# Voltage at which the high-permittivity layer drops out of the barrier

An electron leaves a silicon substrate, crosses interlayer 1 and then layer 2, and ends in a metal gate. The model stack is Si/SiO₂/HfO₂/TiN, with $t_1$ = 1 nm of SiO₂ as layer 1 and $t_2$ = 3 nm of HfO₂ as layer 2. At which voltage does layer 2 stop being part of the barrier?

## Conventions and premises

- The coordinate $x$ runs from the substrate ($x=0$) to the gate ($x=t_1+t_2$). The elementary charge $q$ is positive.
- $V_{\text{stack}}$ is the potential at the gate side of the stack minus that at its substrate side. It is positive for substrate injection. It covers the two layers alone, so band bending in the silicon is not part of it.
- $F_1$ and $F_2$ are the magnitudes of the electric fields. For substrate injection both fields point from gate to substrate.
- Each layer is uniform, with relative permittivity $k_1$ or $k_2$. There is no charge inside the layers and none at their common interface.
- Energies are measured from the energy of the injected electron, taken at the silicon conduction-band edge at $x=0$. The electron keeps its energy on the way.
- $\phi_1$ and $\phi_2$ are the heights of the two layers' conduction-band edges above that energy at $V_{\text{stack}}=0$, with $\phi_1>\phi_2>0$. Band offsets do not change with voltage.

The assumed parameters are $k_1$ = 3.9, $k_2$ = 20, $\phi_1$ = 3.1 eV and $\phi_2$ = 1.5 eV. The numbers below therefore belong to this model.

"Drops out" means that the conduction-band edge lies below the electron energy everywhere in layer 2.

**Predict:** which point of layer 2 is the last to sink below the electron energy?

The band edge in layer 2 is

$$U_2(x)=\phi_2-qF_1t_1-qF_2(x-t_1),\qquad t_1<x<t_1+t_2 .$$

It falls towards the gate, so its highest point is at the interface with layer 1. With $V_1=F_1t_1$, the drop over layer 1, the condition is

$$\phi_2-qV_1<0\quad\Longleftrightarrow\quad V_1>\frac{\phi_2}{q}.$$

What remains is to find the share of $V_{\text{stack}}$ that falls over layer 1.

## A wrong attempt

**This attempt is wrong. Read it to find the line that fails.**

*Line 1.* The voltage is spread over the total thickness, so both layers carry the field

$$F=\frac{V_{\text{stack}}}{t_1+t_2}.$$

*Line 2.* The drop over layer 1 is then

$$V_1=Ft_1=\frac{V_{\text{stack}}\,t_1}{t_1+t_2}.$$

*Line 3.* Setting $V_1>\phi_2/q$ gives

$$V_{\text{stack}}>V_{\text{wrong}}=\frac{\phi_2}{q}\left(1+\frac{t_2}{t_1}\right).$$

*Line 4.* For the model stack, $V_{\text{wrong}}$ = 6 V. **This answer is wrong.**

## The symptom

**Predict:** hold the thicknesses, $k_1$ and $V_{\text{stack}}$ fixed, and let $k_2$ grow without bound. What should happen to the threshold?

The displacement in layer 1 has magnitude $\varepsilon_0k_1F_1$. It stays finite, because $F_1t_1$ cannot exceed $V_{\text{stack}}$. Without interface charge, layer 2 has the same displacement, so its field $F_2=k_1F_1/k_2$ tends to zero. The whole voltage then falls over layer 1, and the threshold must tend to $\phi_2/q$, which is 1.50 V here.

The wrong formula contains no permittivity. In this limit it stays at 6 V. That contradiction gives the attempt away.

## The faulty line

**Predict:** which of the four lines breaks a stated premise?

It is line 1. Apply Gauss's law to a thin box around the interface, with the positive direction from layer 1 to layer 2. Both fields point the other way, so the free sheet charge $\sigma$ obeys

$$\sigma=-\varepsilon_0k_2F_2+\varepsilon_0k_1F_1 .$$

If both fields equal $F$, this becomes

$$\sigma=-\varepsilon_0(k_2-k_1)F .$$

With $k_2\neq k_1$ and $F>0$, the charge is not zero. At the wrong threshold the common field is 1.50 V/nm, and equal fields would need 1.33 × 10¹⁴ excess electrons per cm² at the interface. The premises put none there.

Lines 2 and 3 follow correctly from line 1. They carry its error into the answer.

## The mended derivation

**Predict:** which quantity is equal in the two layers, and which layer has the stronger field?

With $\sigma=0$, the displacements are equal:

$$k_1F_1=k_2F_2\quad\Longrightarrow\quad F_2=\frac{k_1}{k_2}F_1 .$$

Here $k_2>k_1$, so layer 1 has the stronger field. Add the two drops:

$$V_{\text{stack}}=F_1t_1+F_2t_2=F_1t_1\left(1+\frac{k_1t_2}{k_2t_1}\right).$$

Since $F_1t_1=V_1$,

$$V_1=\frac{V_{\text{stack}}}{1+\dfrac{k_1t_2}{k_2t_1}} .$$

**Pause:** insert this into $V_1>\phi_2/q$ before reading on.

The result is

$$\boxed{V_{\text{stack}}>V^*=\frac{\phi_2}{q}\left(1+\frac{k_1t_2}{k_2t_1}\right)}$$

For the model stack, $V^*$ = 2.38 V. As $k_2\to\infty$, the bracket tends to 1 and the threshold to $\phi_2/q$, so the symptom is gone.

The mended threshold $V^*$ is compared with the wrong one as $k_2$ varies, with $t_1$ = 1 nm, $t_2$ = 3 nm, $k_1$ = 3.9 and $\phi_2$ = 1.5 eV held fixed. The two agree only at the left edge, where $k_2=k_1$ and equal fields are correct. As $k_2$ grows, $V^*$ falls towards $\phi_2/q$, while $V_{\text{wrong}}$ stays at 6 V.

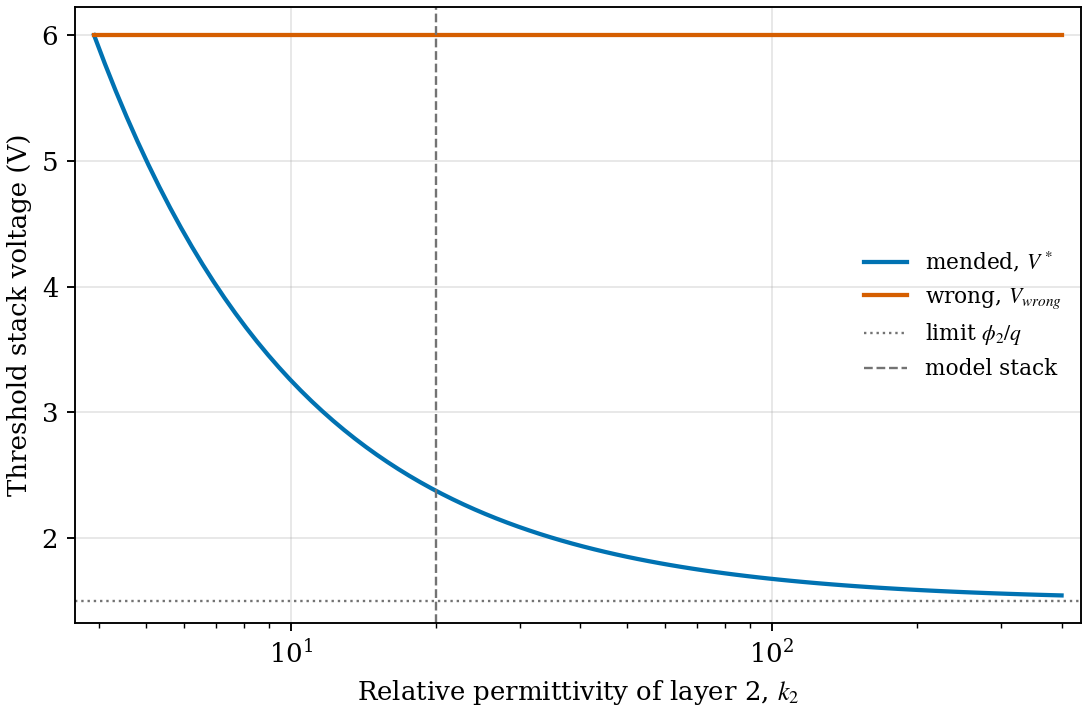

**Predict:** does the electron travel freely through the whole stack once $V_{\text{stack}}$ passes $V^*$?

No. At $V^*$ the drop over layer 1 is $\phi_2/q$, so the band edge of layer 1 at the interface still stands $\phi_1-\phi_2>0$ above the electron energy. Layer 1 is then a barrier over its full thickness, while layer 2 has ceased to be one.

Layer 2 leaves the barrier gradually. Its gate-side edge has the energy $\phi_2-qV_{\text{stack}}$ and sinks below the electron energy at $\phi_2/q$. Between $\phi_2/q$ and $V^*$, the part of layer 2 next to layer 1 is still forbidden.

## Size of the error

Subtract the right threshold from the wrong one:

$$V_{\text{wrong}}-V^*=\frac{\phi_2}{q}\,\frac{t_2}{t_1}\left(1-\frac{k_1}{k_2}\right).$$

For the model stack the error is 3.62 V. The wrong threshold is 2.52 times the right one.

**Predict:** at $V_{\text{stack}}$ = 3 V, what does each calculation say about layer 2?

This voltage lies between the two thresholds, so the verdicts differ:

| Quantity at this voltage | Wrong attempt | Mended derivation |
|---|---:|---:|
| Drop over layer 1 (V) | 0.750 | 1.89 |
| Highest band edge in layer 2, from the electron energy (eV) | 0.750 | −0.393 |
| Forbidden length in layer 2 (nm) | 1 | 0 |

The wrong entry in the last row comes from setting $\phi_2-qF(t_1+s)=0$, which gives $s=\phi_2/(qF)-t_1$. The slip thus leaves a piece of barrier in a layer that has dropped out.

## Reverse the injection

Now make the gate negative, so that electrons start at the TiN Fermi level and meet layer 2 first. Let $V$ be the magnitude of the stack voltage and $s$ the distance from the gate. Measure energies from the TiN Fermi level, and let $\phi_G$ be the barrier from there to the band edge of layer 2. Its assumed value is 2.0 eV.

**Predict:** can a larger voltage push all of layer 2 below the electron energy?

Inside layer 2 the band edge is

$$U_2(s)=\phi_G-qF_2s .$$

At the gate, $s=0$, it equals $\phi_G>0$ at every voltage. A region next to the gate therefore stays forbidden, and layer 2 never drops out wholly. The threshold $V^*$ belongs to substrate injection.

To see the effect on leakage, compare the WKB exponential factor $e^{-G}$ for both directions at the same 3 V. Take zero in-plane wavevector and a parabolic band with an assumed mass $m$ of 0.4 electron masses in both layers. Then

$$G=\frac{2}{\hbar}\int_{U>0}\sqrt{2mU}\,ds .$$

For a layer of thickness $t$ whose edge falls linearly from $A$ to $B$, with $A>B>0$, this gives

$$G=\frac{4t\sqrt{2m}}{3\hbar}\,\frac{A^{3/2}-B^{3/2}}{A-B}.$$

**Pause:** list the layers that contribute in each direction.

- **Substrate injection:** layer 1 alone contributes, with $A=\phi_1$ and $B=\phi_1-qV_1$. The exponent is $G$ = 9.43.
- **Gate injection:** both layers contribute. With $V_2=V-V_1$, layer 2 has $A=\phi_G$ and $B=\phi_G-qV_2$. Layer 1 has $A=\phi_G-qV_2+\phi_1-\phi_2$ and $B=\phi_G-qV+\phi_1-\phi_2$. The sum is $G$ = 31.2.

In this model the exponential factor for substrate injection is 2.7 × 10⁹ times that for gate injection. The tunnelling probability per electron, taken as this factor, depends on polarity.

## Try one change

**Predict:** halve the thickness of layer 1 and keep everything else. Does $V^*$ rise or fall?

It rises. A thinner layer 1 takes a smaller share of the voltage, yet it must still drop $\phi_2/q$. Halving $t_1$ doubles the second term in the bracket:

$$V^*_{\text{half}}=\frac{\phi_2}{q}\left(1+\frac{2k_1t_2}{k_2t_1}\right).$$

This is 3.25 V. At 3 V, part of layer 2 has now returned to the barrier.